# Isoperimetric bound on the ground level of an anisotropic wire

### 1. What is assumed, and what is claimed

The electron belongs to one parabolic valley. With the energy measured from the valley minimum and the wave vector $\mathbf q$ from the position of that minimum, the dispersion is $\tfrac12\hbar^2\mathbf q^{\mathsf T}W\mathbf q$. The inverse-mass tensor $W$ is constant, real, symmetric and positive definite, and $M=W^{-1}$ is the mass tensor. Different valleys are taken as uncoupled, and the Hamiltonian contains no spin. The envelope function obeys

$$-\frac{\hbar^2}{2}\sum_{i,j}W_{ij}\,\partial_i\partial_j\psi=E\psi .\tag{1}$$

The wire is infinitely long along $z$ and has the same cross-section $\Omega$ at every $z$. This cross-section is a bounded, connected, open set of area $A$ with a Lipschitz boundary, so corners and holes are admitted. The potential is zero inside, and the wall is hard: $\psi=0$ on it. With $\mathbf r=(x,y)$ as the transverse position, the tensor splits as

$$W=\begin{pmatrix}W_T&\mathbf w\\ \mathbf w^{\mathsf T}&W_{zz}\end{pmatrix}.\tag{2}$$

The $2\times2$ block $W_T$ is positive definite, because its quadratic form is that of $W$ restricted to transverse vectors. Under these premises the lowest energy $E_1$ of the wire will be shown to satisfy

$$E_1\ \ge\ E_B\equiv\frac{\pi j_{01}^2\hbar^2\sqrt{\det W_T}}{2A},\tag{3}$$

where $j_{01}\approx$ 2.405 is the first positive zero of the Bessel function $J_0$.

### 2. Where the cross terms go

The vector $\mathbf w$ couples motion along the wire to motion across it, yet it is absent from (3). To remove it, use the translation symmetry and write $\psi=e^{ikz}\chi(\mathbf r)$. With $\mathbf p=-i\nabla_{\mathbf r}$, the operator acting on $\chi$ is

$$H(k)=\frac{\hbar^2}{2}\left[\mathbf p^{\mathsf T}W_T\mathbf p+2k\,\mathbf w\cdot\mathbf p+W_{zz}k^2\right].$$

Define $\mathbf d=W_T^{-1}\mathbf w$. The components of $\mathbf p$ commute with each other and with the constant $\mathbf d$, so the square can be completed as for numbers:

$$H(k)=\frac{\hbar^2}{2}\left[(\mathbf p+k\mathbf d)^{\mathsf T}W_T(\mathbf p+k\mathbf d)+(W_{zz}-\mathbf w\cdot\mathbf d)\,k^2\right].$$

Now put $\chi=e^{-ik\,\mathbf d\cdot\mathbf r}\varphi$, for which $(\mathbf p+k\mathbf d)\chi=e^{-ik\,\mathbf d\cdot\mathbf r}\,\mathbf p\varphi$. The phase factor has modulus one, so $\varphi$ vanishes on the wall just as $\chi$ does. The transverse problem no longer contains $k$:

$$-\frac{\hbar^2}{2}\nabla_{\mathbf r}^{\mathsf T}W_T\nabla_{\mathbf r}\,\varphi_n=E_n\varphi_n,\qquad \varphi_n=0\ \text{on}\ \partial\Omega .\tag{4}$$

Each of its eigenvalues carries a parabolic subband,

$$E_n(k)=E_n+\frac{\hbar^2k^2}{2m_z},\qquad \frac1{m_z}=W_{zz}-\mathbf w\cdot\mathbf d .\tag{5}$$

### 3. Which block of which matrix

The determinant formula for a block matrix gives $\det W=(W_{zz}-\mathbf w\cdot\mathbf d)\det W_T$. Cramer's rule gives $M_{zz}=\det W_T/\det W$. Together they yield

$$m_z=\frac{\det W_T}{\det W}=M_{zz}>0 .\tag{6}$$

Every subband therefore has its minimum at $k=0$, and the lowest eigenvalue $E_1$ of (4) is the lowest energy of the whole wire.

Equation (4) contains the transverse block of the inverse of $M$, which has to be distinguished from the inverse of the transverse block $M_T$ of $M$. Cramer's rule applied the other way round gives $W_{zz}=\det M_T/\det M$. Multiplying this by (6), and using $\det W\det M=1$ and (5), we find

$$\det W_T\,\det M_T=m_zW_{zz}=1+m_z\,\mathbf w^{\mathsf T}W_T^{-1}\mathbf w .$$

The last term is positive for $\mathbf w\ne0$. Hence $\det W_T=1/\det M_T$ when the wire runs along a principal axis of the valley, where $\mathbf w=0$, and $\det W_T>1/\det M_T$ for every other direction.

### 4. Removing the anisotropy without changing the area

Let $1/m_1$ and $1/m_2$ be the eigenvalues of $W_T$. Define a confinement mass and a dimensionless matrix by

$$m_c=\frac1{\sqrt{\det W_T}}=\sqrt{m_1m_2},\qquad S=(m_cW_T)^{1/2},\tag{7}$$

where the root is the symmetric, positive definite one. Its eigenvalues are $\sqrt{m_c/m_1}$ and $\sqrt{m_c/m_2}$, so $\det S=1$.

Change coordinates by $\mathbf r=S\boldsymbol\rho$. The chain rule gives $\nabla_{\mathbf r}=S^{-1}\nabla_{\boldsymbol\rho}$, and $S^{-1}W_TS^{-1}$ is the unit matrix divided by $m_c$. Equation (4) for the ground state $u(\boldsymbol\rho)=\varphi_1(S\boldsymbol\rho)$ becomes

$$-\nabla^2u=\lambda u\ \text{ in }D,\qquad u=0\ \text{ on }\partial D,\qquad E_1=\frac{\hbar^2\lambda}{2m_c}.\tag{8}$$

From here on, $\nabla$ acts on $\boldsymbol\rho$. The new domain $D=S^{-1}\Omega$ is again bounded, connected and Lipschitz, being an invertible linear image of $\Omega$. Its area is $A$, because the Jacobian is one. The anisotropy has thus been divided into two parts: the geometric mean of the masses sets the energy scale, and their ratio deforms the domain. Claim (3) is now the purely geometric statement $\lambda\ge\pi j_{01}^2/A$.

### 5. What is needed of the ground state

We use the standard theorems for the Laplacian with zero boundary values on a bounded, connected Lipschitz domain. The first is the Rayleigh principle:

$$\lambda=\min_f\frac{\int_D|\nabla f|^2\,d^2\rho}{\int_Df^2\,d^2\rho}.\tag{9}$$

The minimum runs over nonzero real functions that vanish on the boundary and are square integrable together with their gradient, and it is attained at $f=u$. The second says that the lowest eigenvalue is simple and that $u$ can be chosen positive throughout $D$. The third says that $u$ is continuous up to the boundary and real analytic inside.

It follows that any eigenfunction that is positive throughout the domain is the ground state. Its overlap with $u$ is positive, whereas eigenfunctions with different eigenvalues are orthogonal.

Inserting a trial function in (9) bounds $\lambda$ from above, while (3) is a bound from below. We shall therefore apply the principle on another domain: from the true ground state of $D$ we build a trial function for the disc of the same area.

### 6. Describing the ground state by its contours

For $0<t<u_{\max}$, where $u_{\max}$ is the maximum of $u$, let $D_t$ be the set on which $u>t$, and let $\mu(t)$ be its area. The closure of $D_t$ is a compact subset of $D$, since $u$ is continuous and vanishes on the wall.

The function $\mu$ is continuous, because a level set of a nonconstant analytic function on a connected domain has zero area. It is strictly decreasing, because $u$ takes every intermediate value, so that the set $t_1<u<t_2$ is open and nonempty. Its end values are $\mu(0)=A$ and $\mu(u_{\max})=0$.

Call $t$ regular if $\nabla u\ne0$ along the whole contour $\Gamma_t$ on which $u=t$. An analytic function has finitely many critical values on a compact set, so above any positive level all but finitely many $t$ are regular. For regular $t$, the implicit function theorem makes $\Gamma_t$ a finite collection of smooth closed curves that bound $D_t$ and vary smoothly with $t$.

The contours at $t$ and $t+dt$ are separated by the normal distance $dt/|\nabla u|$. With $d\ell$ the element of arc length, the area element is $d\ell\,dt/|\nabla u|$, which is the coarea formula. Applied to the area and to the squared gradient, it gives

$$-\mu'(t)=\oint_{\Gamma_t}\frac{d\ell}{|\nabla u|},\tag{10}$$

$$\int_D|\nabla u|^2\,d^2\rho=\int_0^{u_{\max}}G(t)\,dt,\qquad G(t)=\oint_{\Gamma_t}|\nabla u|\,d\ell .\tag{11}$$

At regular levels $-\mu'$ is finite and positive. The remaining levels are countable and do not contribute to the integral over $t$.

The norm is fixed by $\mu$ as well. Write $u^2=\int_0^u2t\,dt$ and exchange the order of integration, which is allowed for a nonnegative integrand:

$$\int_Du^2\,d^2\rho=\int_0^{u_{\max}}2t\,\mu(t)\,dt .\tag{12}$$

### 7. Where the isoperimetric inequality enters

Let $P(t)$ be the total length of a regular contour. Writing $1=|\nabla u|^{1/2}\,|\nabla u|^{-1/2}$ under the integral for this length and applying the Cauchy–Schwarz inequality gives

$$P^2=\left(\oint_{\Gamma_t}d\ell\right)^2\le\oint_{\Gamma_t}|\nabla u|\,d\ell\ \oint_{\Gamma_t}\frac{d\ell}{|\nabla u|}=G\,(-\mu').$$

The isoperimetric theorem states that a bounded plane region with smooth boundary, area $\mu$ and total boundary length $P$ obeys $P^2\ge4\pi\mu$, with equality precisely for a single disc. It covers regions with several components or with holes, so no assumption on the shape of $D_t$ is needed. At every regular level we have

$$4\pi\mu\ \le\ P^2\ \le\ G\,(-\mu').\tag{13}$$

Divide by $-\mu'$, integrate over $t$ and use (11):

$$\int_D|\nabla u|^2\,d^2\rho\ \ge\ \int_0^{u_{\max}}\frac{4\pi\mu(t)}{-\mu'(t)}\,dt .\tag{14}$$

The right sides of (12) and (14) depend on the areas enclosed by the contours and no longer on their shapes.

### 8. A round function with the same norm

Let $B$ be the disc of radius $R=\sqrt{A/\pi}$, and let $s$ be the distance from its centre. Assign to each level $t$ the radius $s(t)$ defined by $\pi s^2=\mu(t)$. Since $\mu$ is continuous and strictly decreasing, this relation has a continuous, decreasing inverse $t=v(s)$, with $v(0)=u_{\max}$ and $v(R)=0$. Regarded as a radial function on $B$, $v$ is called the symmetric decreasing rearrangement of $u$.

By construction, the set on which $v>t$ is a disc of area $\mu(t)$. The argument that led to (12) applies to $v$ with the same $\mu$, and therefore

$$\int_Bv^2\,d^2\rho=\int_Du^2\,d^2\rho .\tag{15}$$

For the gradient, differentiate $\pi s^2=\mu(t)$ to get $2\pi s\,ds=\mu'\,dt$, so that $|v'(s)|=2\pi s/(-\mu')$ at regular levels. Changing the variable from $s$ to $t$, with $|v'|\,|ds|=|dt|$, gives

$$\int_B|\nabla v|^2\,d^2\rho=\int_0^R2\pi s\,v'^2\,ds=\int_0^{u_{\max}}\frac{4\pi^2s^2}{-\mu'}\,dt=\int_0^{u_{\max}}\frac{4\pi\mu}{-\mu'}\,dt .\tag{16}$$

This is the right side of (14). The rearrangement thus preserves the norm and does not raise the gradient integral.

It remains to check that $v$ is an admissible trial function. On any interval from the centre to a radius smaller than $R$, it is continuous, monotone, and continuously differentiable apart from finitely many points, so it is the integral of its derivative. Its gradient is square integrable by (14) and (16), and it vanishes on the rim. The Rayleigh principle on $B$ therefore applies to it.

### 9. Why the first zero of $J_0$ appears

For a radial function on the disc, the eigenvalue equation reads $f''+f'/s+\kappa^2f=0$, with eigenvalue $\kappa^2$. This is Bessel's equation of order zero, whose solution regular at the centre is $J_0(\kappa s)$. The choice $\kappa=j_{01}/R$ makes the solution vanish on the rim and keeps it positive inside. By the positivity criterion of comment 5 it is the ground state among all functions on the disc, radial or not. The lowest eigenvalue of the disc is thus

$$\lambda_B=\frac{j_{01}^2}{R^2}=\frac{\pi j_{01}^2}{A}.$$

Combining (14), (15) and (16) with the Rayleigh principle on $B$ gives the chain

$$\lambda=\frac{\int_D|\nabla u|^2\,d^2\rho}{\int_Du^2\,d^2\rho}\ \ge\ \frac{\int_B|\nabla v|^2\,d^2\rho}{\int_Bv^2\,d^2\rho}\ \ge\ \frac{\pi j_{01}^2}{A}.\tag{17}$$

This is the Faber–Krahn inequality. Multiplying by $\hbar^2/(2m_c)$ according to (8), and inserting (7), we obtain

$$\boxed{E_1\ \ge\ \frac{\pi j_{01}^2\hbar^2}{2m_cA}=\frac{\pi j_{01}^2\hbar^2\sqrt{\det W_T}}{2A}}$$

for every cross-section and every valley that meet the premises of comment 1.

### 10. Why equality singles out one ellipse

Suppose $E_1=E_B$. Then both inequalities in (17) are equalities, and so is (14). The difference $G-4\pi\mu/(-\mu')$ is nonnegative, is continuous at regular levels and has zero integral, so it vanishes at every regular level. The two outer members of (13) then coincide, which forces $P^2=4\pi\mu$. Every regular $D_t$ is therefore a disc.

Take a sequence of regular levels decreasing to zero. The corresponding discs are nested, their radii rise to $R$, and their union is $D$, because $u$ is positive throughout $D$. The centres of two nested discs are no farther apart than the difference of their radii, so the centres converge. Hence $D$ is the disc of radius $R$ about the limiting centre. Conversely, if $D$ is a disc, comment 9 gives $\lambda=\lambda_B$ and equality holds.

Place the origin at the centre and return to the physical coordinates through $\boldsymbol\rho=S^{-1}\mathbf r$. The condition $|\boldsymbol\rho|<R$ becomes

$$\mathbf r^{\mathsf T}W_T^{-1}\mathbf r<\frac{m_cA}{\pi}.\tag{18}$$

Equality in (3) thus holds if and only if $\Omega$ is this ellipse, up to a translation. Its axes lie along the eigenvectors of $W_T$, and the semi-axes belonging to $m_1$ and $m_2$ are

$$c_1=R\left(\frac{m_2}{m_1}\right)^{1/4},\qquad c_2=R\left(\frac{m_1}{m_2}\right)^{1/4}.\tag{19}$$

Their product gives $\pi c_1c_2=A$, and the long axis lies along the direction of the lighter mass. For $m_1\ne m_2$, a circular wire lies strictly above the bound.

The ellipse determines $S$, and $S$ determines $W_T$ up to a positive factor. Two valleys can therefore reach their bounds in the same wire if and only if their transverse blocks are proportional.

### 11. How the bound depends on the direction of the wire

Equation (6) can be written $\det W_T=m_z/\det M$. For a wire along the unit vector $\mathbf n$ it also gives $m_z=\mathbf n^{\mathsf T}M\mathbf n$. The bound then takes a form that needs no transverse axes:

$$E_B=\frac{\pi j_{01}^2\hbar^2}{2A}\sqrt{\frac{m_z}{\det M}}.\tag{20}$$

The determinant of $M$ is unchanged by rotations. For a given valley and area, the bound consequently varies with the direction of the wire as the square root of the subband mass $m_z$. It is lowest when the wire runs along the principal axis with the smallest mass, and highest along the axis with the largest.

### 12. How far a rectangle lies above the bound

Choose $x$ and $y$ along the eigenvectors of $W_T$ that belong to $m_1$ and $m_2$, and take the rectangle $0<x<a$, $0<y<b$. The function $\sin(\pi x/a)\sin(\pi y/b)$ solves (4) and is positive inside, so it is the ground state, with

$$E_1=\frac{\pi^2\hbar^2}{2}\left(\frac1{m_1a^2}+\frac1{m_2b^2}\right).\tag{21}$$

Taking the factor $1/(m_cab)$ out of the bracket and dividing by $E_B$, with $A=ab$, gives

$$\frac{E_1}{E_B}=\frac{2\pi}{j_{01}^2}\cdot\frac{\eta+\eta^{-1}}{2},\qquad \eta=\frac ba\sqrt{\frac{m_2}{m_1}}.\tag{22}$$

Here $\eta$ is the ratio of the sides of the rescaled rectangle $D$. The first factor, $2\pi/j_{01}^2\approx$ 1.086, compares a square with the disc of equal area. The second factor equals $1+(\eta-1)^2/(2\eta)$ and measures the mismatch between the side ratio and the masses. It has its minimum value of one at $b/a=\sqrt{m_1/m_2}$, which is also the axis ratio of the ellipse (19). It grows without limit as $\eta\to0$ or $\eta\to\infty$, so the area sets no upper bound on $E_1$.

### 13. Numerical illustration: a square [100] wire

Take a model of a silicon wire with a square section of side $L$ = 5 nm, so that $A$ = 25 nm². The axis $z$ is along [100], and the sides are along $x\parallel[010]$ and $y\parallel[001]$. The band structure is assumed: six valleys of equal energy lie in pairs on the three cubic axes. Each has an assumed mass $m_l$ = 0.9 $m_e$ along its own axis and an assumed mass $m_t$ = 0.2 $m_e$ across it, where $m_e$ is the free-electron mass. All the energies below are those of this model.

The four valleys transverse to the wire axis have $\mathbf w=0$ and $m_z=m_t$. The pair on the $x$ axis has $(m_1,m_2)=(m_l,m_t)$, and the pair on the $y$ axis has the two masses exchanged. Both pairs have the confinement mass $m_c=\sqrt{m_lm_t}$ = 0.424 $m_e$, so they share the bound

$E_B$ = 65.3 meV.

In the square, (21) gives both pairs the ground level

$E_1=\dfrac{\pi^2\hbar^2}{2L^2}\left(\dfrac1{m_l}+\dfrac1{m_t}\right)$ = 91.9 meV.

The ratio $E_1/E_B$ = 1.408 is the product, according to (22), of the shape factor 1.086 and the mismatch factor 1.296. For the pair on the $x$ axis, the two factors can be removed in turn at constant area, first by adjusting the side ratio and then by passing to the ellipse (19):

| Cross-section | Full width along $x$ (nm) | Full width along $y$ (nm) | $E_1$ (meV) | $E_1/E_B$ |
|---|---|---|---|---|
| Square | 5.00 | 5.00 | 91.9 | 1.408 |
| Rectangle with $\eta=1$ | 3.43 | 7.28 | 70.9 | 1.086 |
| Ellipse (18) | 3.87 | 8.22 | 65.3 | 1 |

The first step lowers the level by 21.0 meV and the second by 5.6 meV, so the mass mismatch accounts for the larger part of the square's excess.

The pair on the $y$ axis reaches its bound in the same ellipse turned through a right angle. The transverse blocks of the two pairs are not proportional, so no cross-section brings all four valleys to $E_B$. In the rectangle of the table, the pair on the $y$ axis has $\eta=m_l/m_t$ and rises to 167.4 meV.

The two valleys on the wire axis have $m_z=m_l$, and (20) bounds their ground level from below by 138.4 meV for any cross-section of this area. This exceeds the level of the transverse valleys in the square. The lowest level of the square model wire therefore belongs to the four transverse valleys, at 91.9 meV, and no change of shape at constant area can lower it by more than 26.7 meV.

Equation (21) gives the ground level of each pair in any rectangle, and the figure follows the three levels against the side ratio $b/a$ at the fixed area $A$ = 25 nm². Each level is lowest where its own $\eta$ equals one: at $b/a$ = 2.12 for the pair on the $x$ axis, at 0.471 for the pair on the $y$ axis, and in the square for the pair on the wire axis. Even there it exceeds its bound $E_B$ by the shape factor 1.086, and the two transverse pairs, which cross in the square, never reach their minima in the same rectangle.

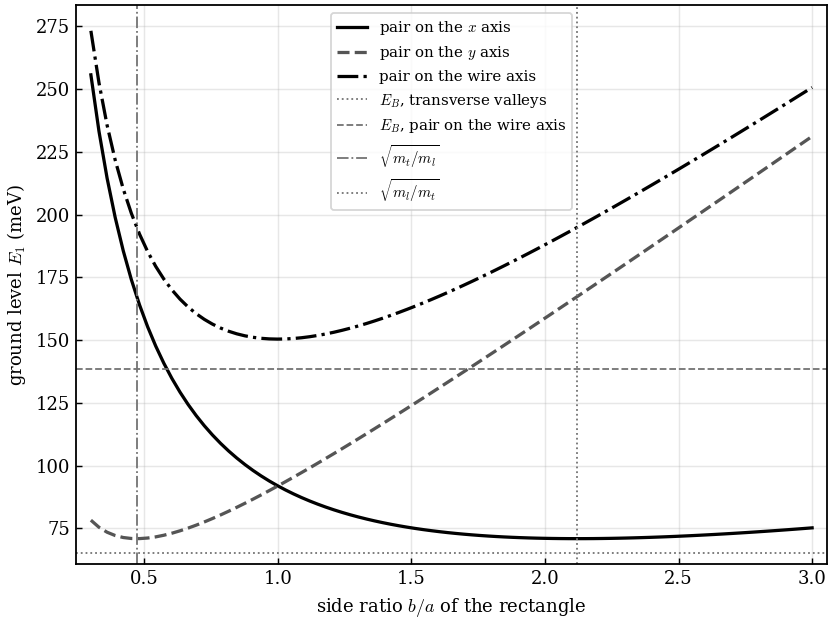

